# Two Raman peaks, one point

This map is for a silicon-germanium layer grown on silicon. It comes from a model in which each Raman peak shifts linearly with Ge fraction $x$ and in-plane strain $\epsilon$, with coefficients close to those of the real alloy.

Compression raises both peaks. Adding germanium lowers the Si-Si peak but raises the Ge-Ge peak. So to hold Si-Si fixed, extra germanium must be paid for with more compression, and the green lines fall. To hold Ge-Ge fixed, it must be paid for with less, and the magenta lines climb.

Follow the green line marked 500 from the grey edge down to the thick black one. Every layer on it has the same Si-Si peak, yet its germanium content changes by about 0.2. A magenta line cuts that family down to one layer.

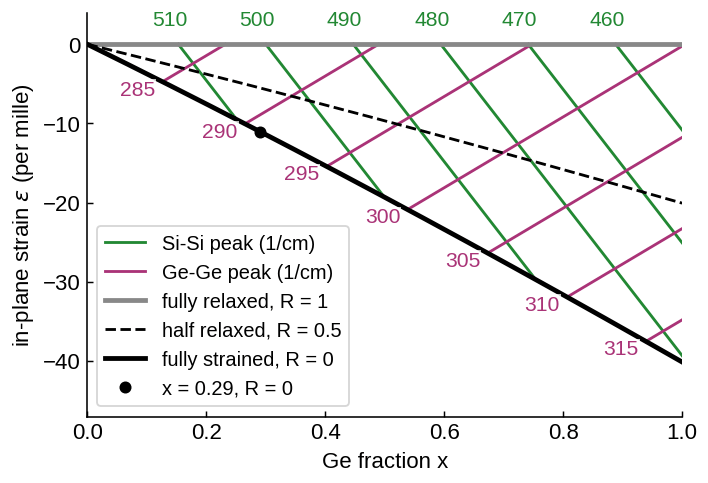

## Your turn: 490 and 300

A new layer shows Si-Si at 490 cm⁻¹ and Ge-Ge at 300 cm⁻¹. Find where those two lines cross, and read $x$ and $\epsilon$ there.

Now drop straight down to the thick black line. That depth is $\epsilon_\text{full}$, the strain of a layer with the same composition still locked to the silicon lattice. If $R$ is the fraction of the misfit that has relaxed,

$$\epsilon = (1-R)\,\epsilon_\text{full}.$$

Your two depths should have a ratio near 0.7, so $R \approx 0.3$. The dashed line, at $R = 0.5$, passes above your point, as it should.

## Which peak needs more care?

Stay at your crossing. Slide up the green line to the magenta 295: a 5 cm⁻¹ change in Ge-Ge moves the strain by about 8 per mille, or 1.6 per cm⁻¹. Go back, then slide up the magenta line to the green 480: 10 cm⁻¹ in Si-Si moves it by only about 4.5, or 0.45 per cm⁻¹.

For strain, then, an error in the Ge-Ge position costs over three times as much. Spend your calibration time there.

Run time: the calculation behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
